Take a honeycomb sheet of carbon-like atoms with only s and p orbitals. Its Dirac states are built from $p_z$, which has $L_z=0$, so in a flat sheet the spin-orbit coupling $\xi_p$ cannot split them directly. It must act twice, out to the in-plane orbitals and back. That leaves a small gap $\propto\xi_p^2$.

Now tilt the bonds, with $n_z$ the sine of the tilt angle. The $p_z$ states acquire an in-plane p part that carries angular momentum. Its amplitude grows as $n_z$, its weight as $n_z^2$, and $\xi_p$ acts on it directly: gap $\propto\xi_p n_z^2$.

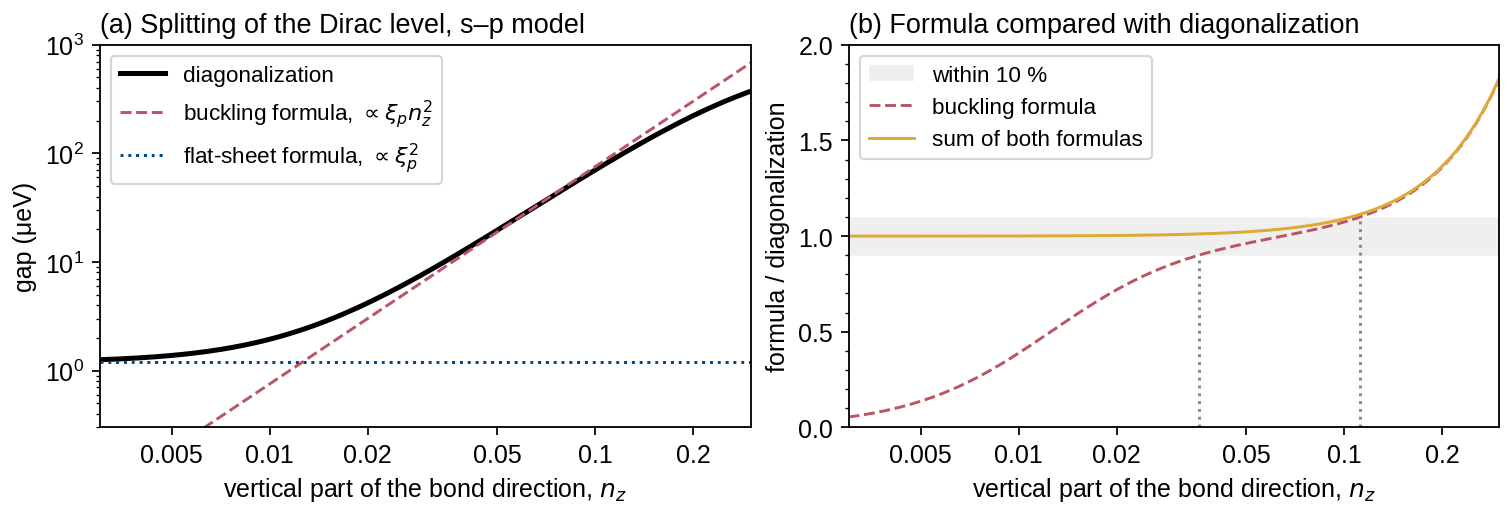

In (a), find where the two coloured lines cross. There the contributions are equal, so the buckling formula alone gives half the gap, as (b) confirms. For it to give 90 %, its term must be nine times the flat one, which takes three times that $n_z$. This lands close to the left dotted line in (b).

The right-hand limit has another cause: at larger tilt, the mixing grows more slowly than $n_z^2$.

**The buckling formula is good to 10 % for $n_z\approx0.036$ to $0.11$, tilts of about 2° to 6°.** Adding the flat term removes the lower limit. This holds within the model: in real graphene, d character raises the flat-sheet gap to tens of μeV.